Dear Marta,

You asked how much energy a vortex costs when it lies between the layers of your Nb/AlOx/Nb stack, how large its core is, and at which field such cores fill the stack. All three follow from the Lawrence-Doniach model.

**1. Premises**

I use SI units and $\Phi_0=h/2e$. The layers are normal to $z$, with period $s$, and the field lies along $y$, so nothing depends on $y$. The order parameter has fixed amplitude, and $s\ll\lambda_{ab}$. Layer $n$ has phase $\varphi_n(x)$. The free energy is

$$F=\int\!dx\,dy\sum_n\left[\frac{\Phi_0^2 s}{8\pi^2\mu_0\lambda_{ab}^2}\left(\partial_x\varphi_n-\frac{2\pi}{\Phi_0}A_x\right)^2+\frac{\Phi_0J_c}{2\pi}(1-\cos\theta_n)\right]+\int\!\frac{B^2}{2\mu_0}\,d^3r ,$$

where $\theta_n=\varphi_{n+1}-\varphi_n-(2\pi/\Phi_0)\int A_z\,dz$ is taken across gap $n$. The current between layers is $J_c\sin\theta_n$. For small $\theta_n$ it takes the London form with

$$\lambda_c^2=\frac{\Phi_0}{2\pi\mu_0 sJ_c},\qquad \gamma\equiv\frac{\lambda_c}{\lambda_{ab}} .$$

**2. The core**

Put one vortex in the gap centred at $z=0$. The layers then sit at $z=\nu s$ with $\nu=\pm\frac12,\pm\frac32,\dots$

Near the centre I drop $A$. The flux through an area $\gamma s\times s$ changes phases by about $(s/\lambda_{ab})^2\ln(\lambda_{ab}/s)$, which vanishes for $s/\lambda_{ab}\to0$. With $x=\gamma s\,u$, both terms of $F$ acquire the same prefactor, and the energy per length along $y$ is

$$\frac{\varepsilon_J}{\pi}\,E,\qquad E=\int du\left[\sum_\nu\tfrac12\varphi_\nu'^2+\sum_{\rm gaps}(1-\cos\theta)\right],\qquad \varepsilon_J=\frac{\Phi_0^2}{4\pi\mu_0\lambda_{ab}\lambda_c}.$$

Setting the variation with respect to $\varphi_\nu$ to zero gives

$$\varphi_\nu''=\sin(\varphi_\nu-\varphi_{\nu-1})-\sin(\varphi_{\nu+1}-\varphi_\nu).$$

For $\nu>0$ the phase runs from $\pi$ at $u\to-\infty$ to $0$ at $u\to\infty$, and $\varphi_{-\nu}=-\varphi_\nu$. The central phase difference therefore runs through $2\pi$. (This vortex has its field along $-y$; its mirror image has the same energy.)

No parameter is left in this problem. Its length unit is $\gamma s$ along the layers and $s$ across them, so **the nonlinear core measures $\gamma s$ by $s$**, up to pure numbers.

**3. The far region**

Many periods from the centre, $\theta$ is small and varies slowly from gap to gap. Then $1-\cos\theta\to\theta^2/2$, sums over layers become integrals, and $F$ becomes the anisotropic London energy. For a vortex with field magnitude $B$,

$$B-\lambda_c^2\partial_x^2B-\lambda_{ab}^2\partial_z^2B=\Phi_0\,\delta(x)\delta(z).$$

With $\xi=x/\lambda_c$, $\zeta=z/\lambda_{ab}$ and $\rho^2=\xi^2+\zeta^2$, the solution is

$$B=\frac{\Phi_0}{2\pi\lambda_{ab}\lambda_c}K_0(\rho).$$

The field and current energy outside $\rho=\delta$ is

$$\varepsilon_J\int_\delta^\infty\!\rho\,(K_0^2+K_1^2)\,d\rho=\varepsilon_J\,\delta K_0(\delta)K_1(\delta)\;\to\;\varepsilon_J\left[\ln\frac2\delta-\gamma_E\right]\quad(\delta\to0),$$

because $-\frac{d}{d\rho}(\rho K_0K_1)=\rho(K_0^2+K_1^2)$. Here $\gamma_E$ is Euler's constant.

Layers make a strip $|\zeta|<\delta$ the more convenient inner region. The part of the strip outside the circle must then be removed from the far energy. There $K_1\to1/\rho$ dominates, and the part contributes

$$\frac{\varepsilon_J}{2\pi}\int_0^{2\pi}\!\ln\frac1{|\sin\alpha|}\,d\alpha=\varepsilon_J\ln2 .$$

The far energy outside the strip is therefore $\varepsilon_J[-\ln\delta-\gamma_E]$.

**4. Joining the two regions**

Let the strip reach to $|z|=Ns$, with $1\ll N\ll\lambda_{ab}/s$, so that $\delta=Ns/\lambda_{ab}$. It contains $2N$ layers, all gaps with centres at $|z|<Ns$, and half of each gap centred on its edges. Call the reduced energy of this content $E_N$. Adding the two regions gives

$$\boxed{\;\varepsilon=\frac{\Phi_0^2}{4\pi\mu_0\lambda_{ab}\lambda_c}\left[\ln\frac{\lambda_{ab}}{s}+C\right],\qquad C=\lim_{N\to\infty}\left(\frac{E_N}{\pi}-\ln N\right)-\gamma_E\;}$$

In Gaussian units the prefactor reads $\Phi_0^2/(16\pi^2\lambda_{ab}\lambda_c)$. Since the core problem has no parameter, $C$ is a pure number.

The vortex is the state of lowest energy with the stated winding, so any trial phase with that winding and the same far field bounds $C$ from above. For $\nu,u>0$ I take

$$\varphi_\nu=\arctan\frac{\nu}{u}+\frac{a_1\nu u}{(\nu^2+u^2+b_1)^2}+\frac{a_2\nu u\,(u^2-\nu^2+b_2)}{(\nu^2+u^2+b_3)^4},$$

continued by $\varphi_\nu(-u)=\pi-\varphi_\nu(u)$. The added terms fall off at least as fast as $1/(\nu^2+u^2)$, so they leave the far field unchanged. The trial constants are assumed: $a_1=$ 0.35, $b_1=$ 0.38, $a_2=$ 8.81, $b_2=$ 2.77, $b_3=$ 2.02.

Numerical integration with $N=$ 40 gives

$$C\le C_t,\qquad C_t=\;$$ 1.55.

Halving $N$ changes $C_t$ by less than one part in a thousand. The plain angle, $a_1=a_2=0$, gives the weaker bound 1.71.

How far does the nonlinear core reach? The plot shows the phase difference $\theta$ across the central gap and the next two gaps above it, for the trial phase with the constants given above. Only the central gap winds through $2\pi$, mostly within $2\gamma s$ on either side of the centre, while $\theta$ stays small in the other two gaps.

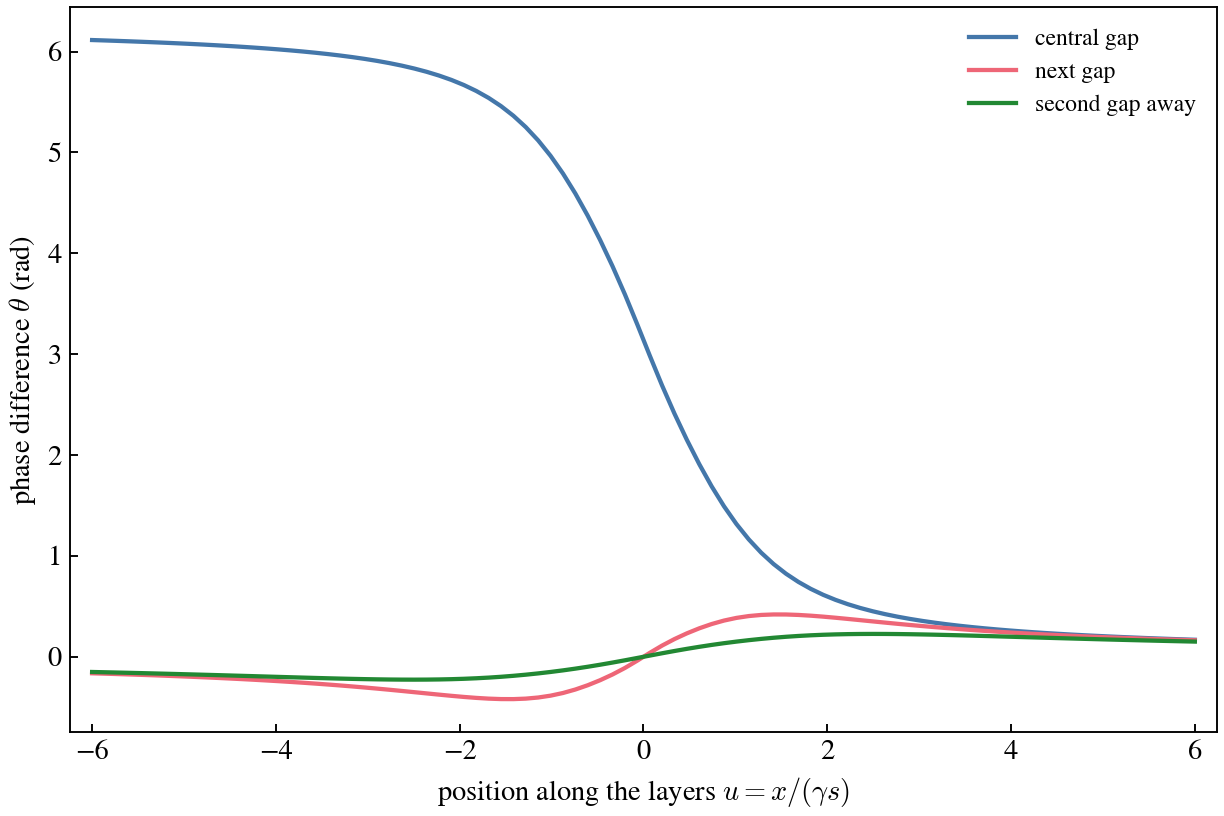

**5. The dense lattice**

Now let a mean field $B$ along $+y$ put vortices into every gap. Choose $A_x=Bz$ and $A_z=0$. The in-plane energy vanishes if $\partial_x\varphi_n=2\pi Bns/\Phi_0$. The phase difference then advances uniformly:

$$\theta_n=\kappa u+n\chi,\qquad \kappa=\frac{2\pi B\gamma s^2}{\Phi_0},$$

where $\chi$ is a uniform shift from gap to gap. For $\kappa\gg1$ the Josephson currents add a small phase $w_n$ to each layer. To first order,

$$w_n''=\sin[\kappa u+(n-1)\chi]-\sin[\kappa u+n\chi],$$

$$w_n=\frac{2\sin(\chi/2)}{\kappa^2}\cos\left[\kappa u+(n-\tfrac12)\chi\right].$$

I have held the field uniform here. By Ampère's law the Josephson currents modulate it, which adds an amplitude $(s/\lambda_{ab})^2/\kappa^2$ to $\theta_n$. I drop this because $s\ll\lambda_{ab}$.

Next, average the reduced energy per layer over one period in $u$:

- The zeroth-order coupling gives $\langle1-\cos\theta_n\rangle=1$.
- The in-plane term gives $\frac12\langle w_n'^2\rangle=\sin^2(\chi/2)/\kappa^2$.
- The coupling term linear in $w$ gives $\langle\sin\theta_n\,(w_{n+1}-w_n)\rangle=-2\sin^2(\chi/2)/\kappa^2$.

The sum is

$$\bar E=1-\frac{\sin^2(\chi/2)}{\kappa^2}.$$

It is lowest at $\chi=\pi$, so vortices in neighbouring gaps are displaced by half a period. With this shift,

$$\bar E=1-\left(\frac{B_{cr}}{B}\right)^2,\qquad\boxed{\;B_{cr}=\frac{\Phi_0}{2\pi\gamma s^2}\;}$$

Flux quantisation fixes the distance between vortices in one gap at $\Phi_0/(Bs)$, which equals $2\pi\gamma s$ at $B_{cr}$. At that field the second-order term is as large as the zeroth-order one, so the expansion has lost its basis. I therefore define core overlap by $\kappa=1$. This is a crossover scale: the derivation contains no sharp transition there. For $B\gg B_{cr}$ the phase advances almost uniformly and separate cores can no longer be distinguished.

**6. Numbers for a model of your stack**

I assume Nb layers of thickness $d=$ 10 nm, AlOx barriers of 2 nm, a London depth $\lambda_L=$ 100 nm inside the Nb, and $J_c=$ 1000 A/cm². The results belong to this model stack.

The period is $s=$ 12.0 nm. In-plane current flows in the Nb alone, so the sheet stiffness obeys $d/\lambda_L^2=s/\lambda_{ab}^2$, and hence $\lambda_{ab}=\lambda_L\sqrt{s/d}$. The formulas above then give:

| Quantity | Value |
|---|---|
| $\lambda_{ab}$ | 110 nm |
| $\lambda_c$ | 46.7 µm |
| $\gamma$ | 426 |
| Core length $\gamma s$ | 5.12 µm |
| $\varepsilon_J$ | 5.29 × 10⁻¹⁴ J/m |
| Line energy $\varepsilon$, with $C=C_t$ | 1.99 × 10⁻¹³ J/m |
| $B_{cr}$ | 5.36 mT |
| Vortex spacing in one gap at $B_{cr}$ | 32.2 µm |

The ratio $s/\lambda_{ab}$ is 0.110, and the line energy is the leading-order formula evaluated there. Because $C\le C_t$, the tabulated $\varepsilon$ is an upper bound on that formula. For your stack model, then, a field parallel to the layers must be well above 5.36 mT before the uniform-phase description of section 5 applies.